## The common slope of the lever and Scheil curves at the liquidus

When a solute lowers the melting point of a solder, the growing solid takes up less of it than the liquid contains, and the liquid becomes richer as freezing proceeds. The solid fraction at a given temperature then depends on how much solute diffuses from the interface into the solid already formed. This transport is called back diffusion. The lever rule describes complete back diffusion, and the Scheil equation describes its absence. We derive both curves from one solute balance, show that they leave the liquidus with the same slope, and prove that a finite diffusivity gives a curve between them. The common slope fixes the step in apparent heat capacity at the liquidus.

### Premises and conventions

Compositions are mass fractions of solute. The alloy has the overall composition $C_0$, the liquid has $C_L$, and the solid has the local composition $C_S$. The mass fraction of solid is $f_S$, written $f$ in intermediate steps. The premises are as follows.

1. **Closed cell.** The alloy fills a slab $0\le x\le L$ whose faces pass no solute. Solid and liquid have the same constant density. The solid occupies $0\le x\le s$, so that $f=s/L$.
2. **Straight liquidus.** The liquidus is the line $T=T_m-mC_L$, where $T_m$ is the melting point of the pure solvent and $m>0$ is constant. The partition coefficient $k$, the ratio of solid to liquid composition at equilibrium, is constant, with $0<k<1$. A single solid phase forms in the temperature range considered.
3. **Local equilibrium.** The temperature is uniform and the liquid is well mixed. At the interface the liquid lies on the liquidus and the solid has the composition $kC_L$.
4. **Monotonic cooling.** The temperature falls with $dT/dt<0$. The solid starts from zero thickness at time $t=0$, when the temperature passes the liquidus temperature of the alloy, $T_L=T_m-mC_0$.
5. **Fickian solid.** Solute moves in the solid according to $\partial C_S/\partial t=D\,\partial^2C_S/\partial x^2$, where $D$ is either zero or a positive function of temperature. The functions $s$ and $C_S$ are continuous, and for $t>0$ they have the derivatives used below.

By undercooling we mean $T_L-T$, the distance below the liquidus temperature of the original alloy. The interface itself remains at equilibrium. It is convenient to define

$$
\Delta T_0=T_m-T_L=mC_0,\qquad u=\frac{T_L-T}{\Delta T_0},\qquad \theta=1+u,\qquad p=\frac{1}{1-k}. \tag{1}
$$

The last definition implies $p-1=kp$. Premises 2 and 3 give

$$
\frac{C_L}{C_0}=\frac{T_m-T}{T_m-T_L}=\theta , \tag{2}
$$

so the temperature fixes the liquid composition, whatever happens inside the solid. A prime denotes $d/du$, and $d/dT=-(1/\Delta T_0)\,d/du$. We work in the interval $0\le u<(1-k)/k$, which will turn out to be the interval in which the lever rule leaves some liquid.

### The solute balance

Let $\sigma$ be the mean composition of the solid divided by $C_0$, so that

$$
f\sigma=\frac{1}{LC_0}\int_0^{s}C_S\,dx .
$$

The cell is closed, and the solute in the two phases adds up to the initial amount:

$$
f\sigma+(1-f)\theta=1,\qquad\text{or}\qquad f\,(\theta-\sigma)=u . \tag{3}
$$

We also need this balance in differential form. Differentiate the integral with respect to time by the Leibniz rule. The moving upper limit contributes $kC_L\,ds/dt$. By Fick's law, the integral of $\partial C_S/\partial t$ equals the difference of $D\,\partial C_S/\partial x$ between the two ends, and the term at $x=0$ vanishes by premise 1. Dividing by $du/dt$, which is positive by premise 4, gives

$$
(f\sigma)'=k\theta f'+b,\qquad b=\frac{D}{LC_0\,(du/dt)}\left.\frac{\partial C_S}{\partial x}\right|_{x=s}. \tag{4}
$$

The term $k\theta f'$ is the solute built into newly formed solid. The term $b$ is the solute that enters the existing solid by back diffusion, per unit of $u$. Differentiating the first form of (3) gives $(f\sigma)'-\theta f'+(1-f)=0$, and insertion of (4) yields

$$
(1-k)\,\theta f'=(1-f)+b . \tag{5}
$$

The left side is the solute rejected by the advancing interface. On the right, part of it enriches the remaining liquid and the rest diffuses into the solid.

### The two limits

**Lever limit.** With complete back diffusion the solid is uniform at its interface composition, so $\sigma=k\theta$. The second form of (3) becomes $f(1-k)\theta=u$, and therefore

$$
f_{\mathrm{lev}}=\frac{pu}{1+u}=\frac{T_L-T}{(1-k)(T_m-T)} . \tag{6}
$$

This reaches unity at $\theta=1/k$, that is, at $u=(1-k)/k$, the end of the interval chosen above. Since $(k\theta f)'=k\theta f'+kf$, comparison with (4) shows that the back-diffusion term in this limit is $b=kf$.

**Scheil limit.** With $D=0$ each layer of solid keeps the composition with which it formed, and $b=0$. Equation (5) separates into

$$
\frac{df}{1-f}=p\,\frac{du}{1+u}.
$$

Integration from $f=0$ at $u=0$ gives $-\ln(1-f)=p\ln(1+u)$, or

$$
f_{\mathrm{Sch}}=1-(1+u)^{-p}=1-\left(\frac{T_m-T}{T_m-T_L}\right)^{-1/(1-k)} . \tag{7}
$$

### The common slope and the gap between the limits

The derivatives of (6) and (7) are

$$
f_{\mathrm{lev}}'=p\,\theta^{-2},\qquad f_{\mathrm{Sch}}'=p\,\theta^{-(p+1)} . \tag{8}
$$

Both equal $p$ at $\theta=1$. Converting to temperature, we obtain for both limits

$$
\boxed{\;\left.\frac{df_S}{dT}\right|_{T\to T_L^-}=-\frac{1}{(1-k)(T_m-T_L)}\;} \tag{9}
$$

The sign is negative because solid forms as the temperature falls. The derivative is one-sided: above $T_L$ the solid fraction is zero, so the curve has a corner at the liquidus.

Equation (5) shows why the slopes agree. The two limits differ by the term $b=kf$, which is proportional to the amount of solid present. At the liquidus there is no solid to receive solute, and both limits reduce to $(1-k)f'=1$.

The slope (9) belongs to the liquidus end of the curve. It describes the first solid to form on cooling and, because the lever curve is an equilibrium curve, the last solid to disappear on equilibrium heating. If premise 2 holds down to the solidus at $\theta=1/k$, where equilibrium melting begins, (8) gives a lever slope there that is $k^2$ times the value (9).

The two curves separate at the next order. The geometric and binomial series give

$$
f_{\mathrm{lev}}=pu-pu^2+O(u^3),\qquad f_{\mathrm{Sch}}=pu-\tfrac12\,p(p+1)\,u^2+O(u^3).
$$

The difference of the quadratic coefficients is $\tfrac12p(p+1)-p=\tfrac12p(p-1)=\tfrac12kp^2$. The gap $g=f_{\mathrm{lev}}-f_{\mathrm{Sch}}$ is therefore

$$
g=\tfrac12\,kp^2u^2+O(u^3). \tag{10}
$$

This leading term is also an upper bound over the whole interval. From (8) and $p-1=kp$,

$$
g'=p\,\theta^{-2}\left(1-\theta^{-kp}\right),
$$

which is non-negative for $\theta\ge1$. The inequality $1-e^{-y}\le y$, applied with $y=kp\ln\theta$, and the inequality $\ln\theta\le u$ give $1-\theta^{-kp}\le kpu$. Since $\theta^{-2}\le1$, it follows that $0\le g'\le kp^2u$. Integrating from $g(0)=0$ gives

$$
0\le f_{\mathrm{lev}}-f_{\mathrm{Sch}}\le\tfrac12\,kp^2u^2 . \tag{11}
$$

### Finite back diffusion lies between the limits

To extend (9) to a finite diffusivity, we must show that the corresponding curve is enclosed by (6) and (7). The tool is the maximum principle for the diffusion equation: with $D>0$ and no sources, a solution that is continuous on a bounded space-time region takes its largest value on the initial or lateral boundary.

The condition of zero flux at $x=0$ allows us to reflect the solid evenly into $-s\le x\le s$. The solid starts from zero thickness, so the boundary in question consists of the paths of the interface and its mirror image. The composition on these paths is $kC_L$, which rises with time by (2) and premise 4. Its largest value up to any instant is the current one, and hence $C_S(x,t)\le kC_L(t)$ throughout the solid.

Two consequences follow. First, the mean composition of the solid cannot exceed the interface value. Second, the profile has its maximum at the end point $x=s$, so its gradient there cannot be negative. In the reduced variables,

$$
\sigma\le k\theta,\qquad b\ge0 . \tag{12}
$$

**Upper bound.** Define the mean solute deficit of the solid, $\bar w=k\theta-\sigma$, which is non-negative by (12). Then $\theta-\sigma=(1-k)\theta+\bar w$. Insert this in the second form of (3) and multiply by $p/\theta$. The right side becomes $f_{\mathrm{lev}}$, and

$$
f_{\mathrm{lev}}-f=\frac{p\,f\,\bar w}{\theta}\ge0 . \tag{13}
$$

A solid that is short of solute leaves more of it in the liquid, so the liquid composition required by the temperature is reached with less solid.

**Lower bound.** The factor $\theta^{p}$ integrates (5). Using $p(1-k)=1$, we have

$$
\left[(1-f)\,\theta^{p}\right]'=-p\,\theta^{p-1}\left[(1-k)\theta f'-(1-f)\right]=-p\,\theta^{p-1}\,b .
$$

The bracket on the left equals 1 at $u=0$. Integrating, dividing by $\theta^p$ and using (7), we find

$$
f-f_{\mathrm{Sch}}=p\,\theta^{-p}\int_0^u(1+v)^{p-1}\,b(v)\,dv\ge0 , \tag{14}
$$

where the inequality follows from (12). Equations (13) and (14) together give

$$
f_{\mathrm{Sch}}\le f_S\le f_{\mathrm{lev}} . \tag{15}
$$

Divide (15) by $u$ and let $u\to0^+$. Both outer quotients tend to $p$, so by the squeeze theorem $f_S/u\to p$. This limit is the one-sided derivative at the liquidus. The slope (9) therefore holds for every diffusivity, cell width and cooling programme allowed by premises 1 to 5.

Combining (15) with (11) bounds the whole effect of back diffusion:

$$
\boxed{\;0\le f_S-f_{\mathrm{Sch}}\le\frac{k}{2(1-k)^2}\left(\frac{T_L-T}{T_m-T_L}\right)^2\;} \tag{16}
$$

Back diffusion contributes nothing at first order in the undercooling. Its contribution is at most of second order, and by (10) the coefficient in (16) is attained in the lever limit.

### The second-order term at constant cooling rate

The second-order term can be determined for a finite diffusivity as well. Take $D>0$ constant and a constant cooling rate $r=-dT/dt$, so that $u=rt/\Delta T_0$. With $\xi=x/L$, the diffusion equation contains one parameter, the Fourier number

$$
\mathrm{Fo}=\frac{D\,\Delta T_0}{rL^2}. \tag{17}
$$

The local deficit $w=k\theta-C_S/C_0$, whose average over the solid is $\bar w$, obeys

$$
\frac{\partial w}{\partial u}-\mathrm{Fo}\,\frac{\partial^2w}{\partial\xi^2}=k ,
$$

with $w=0$ at $\xi=f$ and $\partial w/\partial\xi=0$ at $\xi=0$. The source $k$ is the rate at which the reduced interface composition rises. Compare $w$ with the parabola

$$
W=\frac{k\,(f^2-\xi^2)}{2\,\mathrm{Fo}},
$$

which satisfies the same boundary conditions. Direct differentiation gives

$$
\frac{\partial (W-w)}{\partial u}-\mathrm{Fo}\,\frac{\partial^2(W-w)}{\partial\xi^2}=\frac{k\,f f'}{\mathrm{Fo}} .
$$

The right side is non-negative, because (5) with $b\ge0$ and $f<1$ makes $f'$ positive. By the minimum principle, a solution of the diffusion equation with a non-negative source takes its smallest value on the boundary. After the same reflection as before, the boundary value of $W-w$ is zero, so $w\le W$. Averaging over $0\le\xi\le f$ gives $\bar w\le kf^2/(3\,\mathrm{Fo})$. Insert this in (13) and use $f\le f_{\mathrm{lev}}\le pu$ and $\theta\ge1$:

$$
0\le f_{\mathrm{lev}}-f_S\le\frac{k\,p^4u^3}{3\,\mathrm{Fo}} . \tag{18}
$$

For any fixed $\mathrm{Fo}>0$, the curve thus agrees with the lever rule through second order, and $f_S-f_{\mathrm{Sch}}=\tfrac12kp^2u^2+O(u^3)$. The reason is that the thickness of the first solid grows in proportion to $t$. Its diffusion time $s^2/D$ grows as $t^2$ and is shorter than the elapsed time when $t$ is small enough.

The cubic bound (18) is tighter than the quadratic bound (11) for

$$
u<u_*=\tfrac32\,(1-k)^2\,\mathrm{Fo}. \tag{19}
$$

This interval shrinks to nothing as $D\to0$, which reconciles (18) with the Scheil curve obtained at $D=0$.

### The calorimetric step

Add the premises that the pressure is constant, that both phases have the same constant specific heat $c_p$, that there is no heat of mixing, and that the latent heat per unit mass $\Delta h$ is independent of composition and temperature. The specific enthalpy is then $h=h_0+c_pT-\Delta h\,f_S$, with $h_0$ a constant. The apparent specific heat is

$$
c_{\mathrm{app}}=\frac{dh}{dT}=c_p-\Delta h\,\frac{df_S}{dT}=c_p+\frac{\Delta h}{\Delta T_0}\,f' . \tag{20}
$$

A sample cooled at the rate $r$ gives off the power $r\,c_{\mathrm{app}}$ per unit mass. Above the liquidus $c_{\mathrm{app}}=c_p$. By (9), it jumps at the liquidus by

$$
\Delta c=\frac{\Delta h}{(1-k)(T_m-T_L)}=\frac{\Delta h}{(1-k)\,mC_0}. \tag{21}
$$

The step is inversely proportional to the solute content and contains none of $D$, $L$ and $r$. If $\Delta h$ and $T_m-T_L$ are known, it yields the partition coefficient, $k=1-\Delta h/(\Delta c\,\Delta T_0)$, without knowledge of the diffusivity.

Below the liquidus, (8) and (20) give

$$
\left(c_{\mathrm{app}}-c_p\right)_{\mathrm{lev}}=\Delta c\;\theta^{-2},\qquad \left(c_{\mathrm{app}}-c_p\right)_{\mathrm{Sch}}=\Delta c\;\theta^{-(p+1)} . \tag{22}
$$

The ratio of the Scheil value to the lever value is $\theta^{-kp}=1-kpu+O(u^2)$. The two heat-flow signals therefore start from the same height and separate at first order in the undercooling. The accumulated latent heats, $\Delta h\,f_S$, separate at second order.

### Numerical illustration: a dilute Sn–Bi model solder

Consider a calorimeter run on a model of tin containing 2.5 % bismuth by mass, cooled at 0.02 K/s. The following parameters are assumed round values, and the results belong to this model rather than to the real alloy.

| Assumed parameter | Value |
|---|---|
| Melting point of the solvent, $T_m$ | 500 K |
| Liquidus coefficient, $m$ | 120 K per unit mass fraction |
| Partition coefficient, $k$ | 0.3 |
| Latent heat, $\Delta h$ | 60 kJ/kg |
| Specific heat, $c_p$ | 0.25 kJ/(kg K) |
| Diffusivity in the solid, $D$ | 1.0 × 10⁻¹³ m²/s |
| Cell width, $L$ | 10 µm |

The liquidus is depressed by $\Delta T_0=$ 3 K, so that $T_L=$ 497.0 K. Equation (9) gives the slope −0.476 K⁻¹. By (21), the apparent specific heat jumps by 28.6 kJ/(kg K), which is 114 times $c_p$. The corresponding step in the power given off is 571 W/kg.

The next table compares the common tangent $pu$ with the two limits (6) and (7), and their gap with the bound (11).

| $T_L-T$ (K) | Tangent $pu$ | $f_{\mathrm{lev}}$ | $f_{\mathrm{Sch}}$ | Gap $g$ | Bound $\tfrac12kp^2u^2$ |
|---|---|---|---|---|---|
| 0.1 | 0.0476 | 0.0461 | 0.0458 | 0.00032 | 0.00034 |
| 0.2 | 0.0952 | 0.0893 | 0.0881 | 0.00121 | 0.00136 |
| 0.5 | 0.2381 | 0.2041 | 0.1977 | 0.00643 | 0.00850 |
| 1 | 0.4762 | 0.3571 | 0.3370 | 0.02015 | 0.03401 |

The gap lies below its bound in each row. Doubling the undercooling from the first row to the second multiplies the lever fraction by 1.94 and the gap by 3.78. The limiting factors as $u\to0$ are 2 and 4.

The plot below shows the lever curve (6), the Scheil curve (7) and the tangent $pu$ against the undercooling, for $k=$ 0.3 and $\Delta T_0=$ 3 K. Both curves leave the liquidus along the tangent and bend below it, the Scheil curve more strongly, so that the gap opens only at second order. By (15), the curve for any finite diffusivity lies in the narrow region between them.

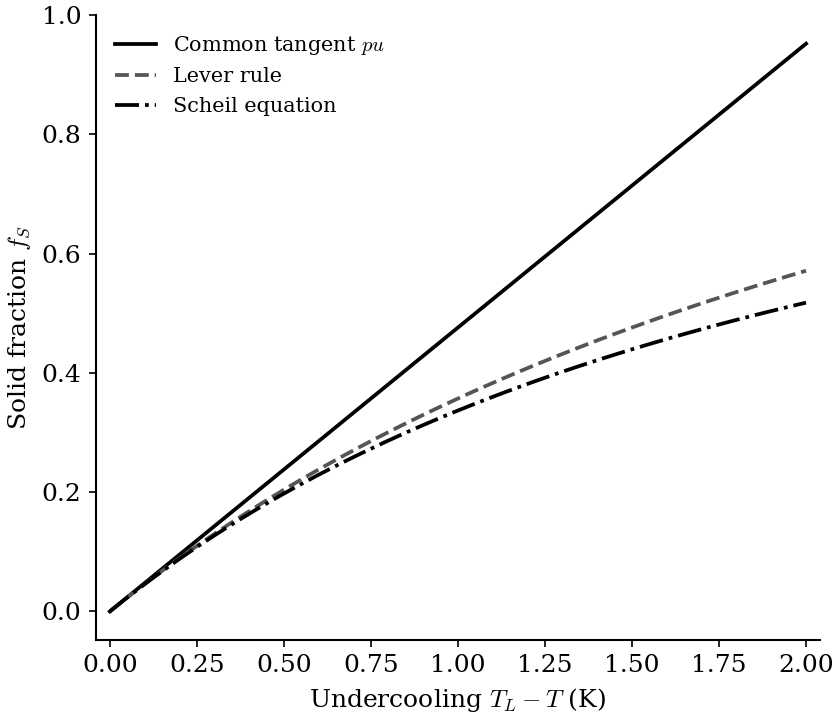

The assumed diffusivity and cell width give $\mathrm{Fo}=$ 0.150. By (19), the cubic bound is the tighter one for undercoolings below 0.331 K. At an undercooling of 0.1 K, (18) places the solid fraction no more than 0.00010 below the lever value. This is less than half the gap, so at that temperature the model lies closer to the lever curve than to the Scheil curve.

At an undercooling of 1 K, the excess specific heats (22) have fallen from their common starting value to 16.1 kJ/(kg K) in the lever limit and 14.2 kJ/(kg K) in the Scheil limit. By (15), the latent heat released down to that temperature lies between 20.2 and 21.4 kJ/kg, whatever the diffusivity of the solute in the solid.